\section*{Quadrupole coupling of a Bi donor in Si from nine nuclear lines}

\subsection*{Problem and data}

An ionised Bi donor in Si has nuclear spin $J=9/2$. We model it by a Zeeman term and an axial quadrupole term,
\begin{equation}
H/h=-\nu_0J_z+\frac b2\left[3(\mathbf n\cdot\mathbf J)^2-X\right],\qquad X=J(J+1).
\label{eq:H}
\end{equation}
Here $\mathbf J$ is in units of $\hbar$, $\nu_0>0$, and the unit vector $\mathbf n$ makes an angle $\theta\in[0,\pi/2]$ with the field axis $z$. We assume $|b|J\ll\nu_0$ and label each eigenvalue $\varepsilon_m$ of $H/h$ by its $J_z$ eigenvalue $m$ at $b=0$. The task is to infer $\nu_0$, $b$ and $\theta$, with their errors, from the frequencies $f_m=\varepsilon_m-\varepsilon_{m+1}$.

The readings below were made for this exercise and rounded to 1 Hz. Their assignment to $m$ is part of the data, and $f_{\rm ref}=7$ MHz. Their errors are taken to be independent and Gaussian, with zero mean and standard deviations
\begin{equation}
\sigma_m=\frac{\sigma}{\sqrt{w_m}},\qquad w_m=X-m(m+1),\qquad \sigma=10\ \mathrm{Hz}.
\label{eq:noise}
\end{equation}

\begin{center}
\begin{tabular}{rrr}
$m$ & $f_m-f_{\rm ref}$ (Hz) & $\sigma_m$ (Hz)\\
\hline
$-9/2$ & $22730$ & $3.3$\\
$-7/2$ & $17055$ & $2.5$\\
$-5/2$ & $11402$ & $2.2$\\
$-3/2$ & $5758$ & $2.0$\\
$-1/2$ & $123$ & $2.0$\\
$1/2$ & $-5495$ & $2.0$\\
$3/2$ & $-11097$ & $2.2$\\
$5/2$ & $-16694$ & $2.5$\\
$7/2$ & $-22272$ & $3.3$
\end{tabular}
\end{center}

\subsection*{The operators $T_{k0}$}

Our phase convention is $J_+|m\rangle=\sqrt{w_m}\,|m+1\rangle$. The Racah-normalised tensor of rank $k$ is defined by
\begin{equation}
T_{kk}=(-1)^k\frac{\sqrt{(2k)!}}{2^kk!}J_+^k,\qquad
[J_-,T_{kq}]=\sqrt{(k+q)(k-q+1)}\,T_{k,q-1}.
\label{eq:def}
\end{equation}
Lowering $k$ times gives $T_k\equiv T_{k0}$ as $(-1)^k/(2^kk!)$ times the $k$-fold commutator of $J_-$ with $J_+^k$. For a polynomial $p$, acting on $|m\rangle$ shows that
\begin{equation}
[J_-,J_+^q\,p(J_z)]=J_+^{q-1}g(J_z),\qquad g(m)=w_{m+q-1}\,p(m)-w_{m-1}\,p(m-1).
\end{equation}
If $p$ has degree $d$, then $g$ has degree $d+1$ and its leading coefficient is that of $p$ times $-(2q+d)$. The $k$ steps have $q=k-d$ with $d=0,\dots,k-1$. Hence $T_k$ is a polynomial of degree $k$ in $J_z$, with leading coefficient $a_k=(2k)!/(2^kk!^2)$.

We write the Wigner--Eckart theorem as
\begin{equation}
\langle m'|T_{kq}|m\rangle=(-1)^{J-m'}\begin{pmatrix}J&k&J\\-m'&q&m\end{pmatrix}\langle J\|T_k\|J\rangle .
\end{equation}
For $k,l\le2J$, orthogonality of the $3j$ symbols gives
\begin{equation}
\mathrm{Tr}\,(T_{kq}^\dagger T_{lq})=N_k\delta_{kl},\qquad N_k=\frac{\langle J\|T_k\|J\rangle^2}{2k+1}.
\label{eq:orth}
\end{equation}
At $q=0$ this says that the $T_k(m)$ are orthogonal with unit weight on $m=-J,\dots,J$: they are discrete Chebyshev polynomials. The weight is even, so their parity is $(-1)^k$.

At $q=k$ the trace follows from Vandermonde's convolution,
\begin{equation}
\mathrm{Tr}\,(J_-^kJ_+^k)=k!^2\sum_{m=-J}^{J-k}\binom{J-m}{k}\binom{J+m+k}{k}=k!^2\binom{2J+k+1}{2k+1}.
\end{equation}
With \eqref{eq:def} and \eqref{eq:orth} this yields
\begin{equation}
\langle J\|T_k\|J\rangle=2^{-k}\sqrt{\frac{(2J+k+1)!}{(2J-k)!}}.
\label{eq:red}
\end{equation}
The root is positive because the $3j$ symbol at $q=0$, $m=m'=J$ is positive, and so is $T_k(J)$: $a_k>0$, and the zeros of these orthogonal polynomials lie between $-J$ and $J$.

Degree, orthogonality and parity reduce the expansion of $mT_k(m)$ to the terms $T_{k+1}$ and $T_{k-1}$. Their coefficients are $a_k/a_{k+1}=(k+1)/(2k+1)$ and $a_{k-1}N_k/(a_kN_{k-1})$. Inserting \eqref{eq:red} gives
\begin{equation}
(k+1)T_{k+1}=(2k+1)J_zT_k-\frac k4\left[(2J+1)^2-k^2\right]T_{k-1}.
\label{eq:rec}
\end{equation}
From $T_0=1$ and $T_1=J_z$ we obtain $T_2=(3J_z^2-X)/2$ and $T_3=[5J_z^3-(3X-1)J_z]/2$. The sequence ends with $T_{2J+1}=0$, since $J_+^{2J+1}=0$.

\subsection*{From lines to multipole coefficients}

The ten polynomials $T_0,\dots,T_9$ are a basis for the ten levels, so
\begin{equation}
\varepsilon_m=\sum_{k=0}^9c_kT_k(m),\qquad f_m=-\sum_{k=1}^9c_k\,\Delta T_k(m),
\end{equation}
where $\Delta T_k(m)=T_k(m+1)-T_k(m)$. The operator $[J_+,T_k]=\sqrt{k(k+1)}\,T_{k1}$ has elements $-\sqrt{w_m}\,\Delta T_k(m)$. Equation \eqref{eq:orth} at $q=1$ therefore reads
\begin{equation}
\sum_mw_m\,\Delta T_k(m)\,\Delta T_l(m)=k(k+1)N_k\delta_{kl},
\label{eq:diff}
\end{equation}
and each coefficient is a projection of the data:
\begin{equation}
c_k=-\frac{1}{k(k+1)N_k}\sum_mw_m\,\Delta T_k(m)\,f_m .
\label{eq:proj}
\end{equation}
The covariance of $c_k$ and $c_l$ contains the sum $\sum_mw_m^2\sigma_m^2\Delta T_k\Delta T_l$. By \eqref{eq:noise}, this is $\sigma^2$ times \eqref{eq:diff}. The coefficients are thus uncorrelated, with standard errors set by the reduced matrix element:
\begin{equation}
s_k=\frac{\sigma}{\langle J\|T_k\|J\rangle}\sqrt{\frac{2k+1}{k(k+1)}}.
\label{eq:sk}
\end{equation}
Generating the polynomials with \eqref{eq:rec} and applying \eqref{eq:proj} gives:

\begin{center}
\begin{tabular}{rrrr}
$k$ & $\langle J\|T_k\|J\rangle$ & $c_k$ (Hz) & $s_k$ (Hz)\\
\hline
1 & $15.7$ & $-7.00 \times 10^{6}$ & $0.78$\\
2 & $77.1$ & $1875.02$ & $0.12$\\
3 & $367.6$ & $-0.860$ & $0.021$
\end{tabular}
\end{center}

For $k=4,\dots,9$ the ratios $c_k/s_k$ are $0.06$, $-0.14$, $0.91$, $-2.07$, $-0.76$ and $0.03$.

\subsection*{From coefficients to parameters}

The quadrupole term in \eqref{eq:H} equals $b\sum_qC_{2q}^*(\mathbf n)T_{2q}$, with Racah's spherical harmonics $C_{2q}$. For $u=\sin^2\theta$ these obey $C_{20}=1-3u/2$, $|C_{2,\pm1}|^2=3u(1-u)/2$ and $|C_{2,\pm2}|^2=3u^2/8$. The first-order shift is $bC_{20}T_2(m)$.

Equation \eqref{eq:def} gives $T_{22}=\sqrt{3/8}\,J_+^2$ and $T_{21}=-\sqrt{3/8}\,J_+(2J_z+1)$, with $T_{2,-q}=(-1)^qT_{2q}^\dagger$. The second-order shift is then
\begin{equation}
\begin{aligned}
\varepsilon_m^{(2)}&=b^2\sum_{q\ne0}\frac{|C_{2q}|^2\,|\langle m+q|T_{2q}|m\rangle|^2}{q\nu_0}\\
&=\frac{9b^2m}{32\nu_0}\left[4u(1-u)(4X-1-8m^2)+u^2(2m^2+1-2X)\right].
\end{aligned}
\end{equation}
Substitute $m^3=[2T_3+(3X-1)T_1]/5$ and $X=99/4$, and eliminate $u$ in favour of $c_2$. To second order in $b$ the model has $c_k=0$ for $k\ge4$ and
\begin{equation}
c_2=b\left(1-\tfrac32u\right),\quad
c_1=-\nu_0-\frac{36(b^2-c_2^2)}{5\nu_0},\quad
c_3=\frac{17c_2^2-10bc_2-7b^2}{10\nu_0}.
\label{eq:model}
\end{equation}

By \eqref{eq:diff}, the misfit separates by rank:
\begin{equation}
\chi^2=\sum_m\frac{(f_m-f_m^{\rm model})^2}{\sigma_m^2}=\sum_{k=1}^9\frac{(c_k-c_k^{\rm model})^2}{s_k^2}.
\end{equation}
The least-squares fit therefore solves \eqref{eq:model} and leaves $\chi^2=\sum_{k\ge4}(c_k/s_k)^2=5.7$. For six degrees of freedom $\chi^2$ has mean 6 and standard deviation $\sqrt{12}$, so the data are consistent with the model.

In the denominators of \eqref{eq:model} we may replace $\nu_0$ by $-c_1$, which changes terms of fourth order in $b$. The last equation becomes $7b^2+10c_2b-17c_2^2-10c_1c_3=0$. With $S=\sqrt{144c_2^2+70c_1c_3}$,
\begin{equation}
b=\frac{-5c_2\pm S}{7},\qquad
\sin^2\theta=\frac23\left(1-\frac{c_2}{b}\right),\qquad
\nu_0=-c_1+\frac{36(b^2-c_2^2)}{5c_1}.
\label{eq:inv}
\end{equation}
The data have $c_2>0$ and $c_1c_3>0$, so $S>12c_2$. The upper sign then gives $0<u<2/3$ and the lower sign $2/3<u<16/17$. Both solutions are admissible.

The parabola $c_3(b)$ of \eqref{eq:model}, plotted with $c_2=1875$ Hz and $\nu_0=-c_1$ held fixed, crosses the value $c_3=-0.860$ Hz from the data twice, at $b=-5.69$ kHz and $b=3.01$ kHz. Only its parts with $b\le-2c_2$ or $b\ge c_2$ correspond to a real angle $\theta$, and each contains one crossing.

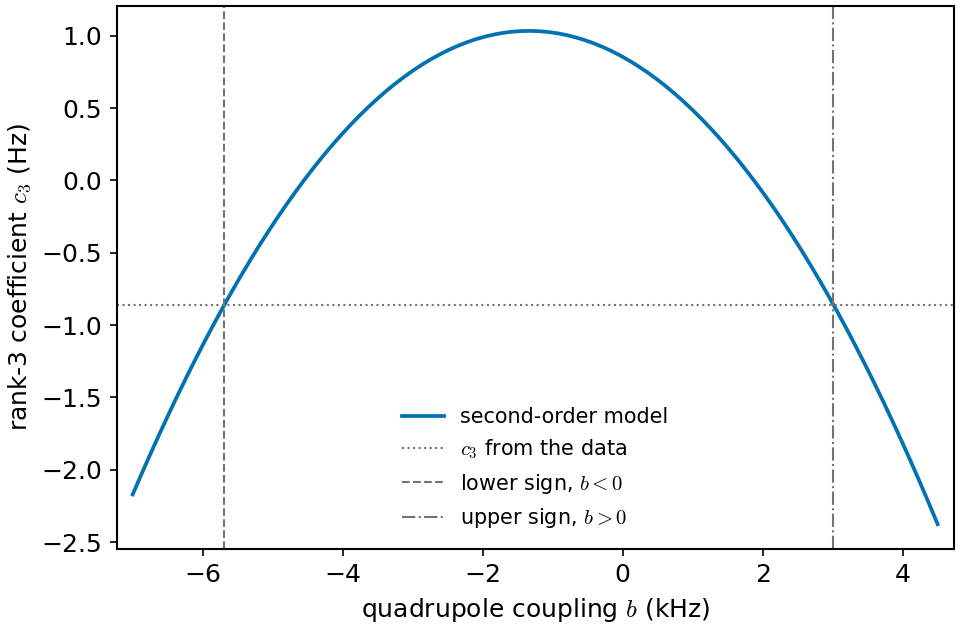

\subsection*{Propagation of the errors}

Differentiating the quadratic and \eqref{eq:inv} gives, to first order in the errors $\delta c_k$,
\begin{equation}
\begin{aligned}
\delta b&=\frac{5c_3\,\delta c_1+(17c_2-5b)\,\delta c_2+5c_1\,\delta c_3}{7b+5c_2},\\
\delta\theta&=\frac{2(c_2\,\delta b-b\,\delta c_2)}{3b^2\sin2\theta},\\
\delta\nu_0&=-\left[1+\frac{36(b^2-c_2^2)}{5c_1^2}\right]\delta c_1+\frac{72(b\,\delta b-c_2\,\delta c_2)}{5c_1}.
\end{aligned}
\end{equation}
Insert the first line into the other two. Each error then has the form $\sum_kg_k\,\delta c_k$, with variance $\sum_kg_k^2s_k^2$ because the $c_k$ are uncorrelated. The model's parameters and standard errors are:

\begin{center}
\begin{tabular}{cccc}
sign & $b$ (Hz) & $\theta$ (degrees) & $\nu_0-f_{\rm ref}$ (Hz)\\
\hline
$+$ & $3012\pm24$ & $30.10\pm0.22$ & $150.0\pm0.8$\\
$-$ & $-5690\pm24$ & $70.30\pm0.08$ & $126.0\pm0.8$
\end{tabular}
\end{center}

The errors of $b$ and $\theta$ are dominated by $c_3$, whose relative error is $2.4$ per cent. Since $7b+5c_2=\pm S$, its contribution to the error of $b$ is $5|c_1|s_3/S=24$ Hz for both solutions.

To test the truncation at second order, we diagonalise \eqref{eq:H} numerically for each parameter set. Projecting either spectrum with \eqref{eq:proj} returns $c_1$, $c_2$ and $c_3$ within one standard error each. The misfits to the readings are $\chi^2=5.7$ for the upper sign and $6.2$ for the lower, both within one standard deviation of 6. The nine lines thus fit two parameter sets. These have opposite signs of $b$, and their values of $\nu_0$ differ by $24$ Hz, more than ten times either standard error. The sign of $b$, or an independent value of $\nu_0$ as precise as those in the table, would select one of them.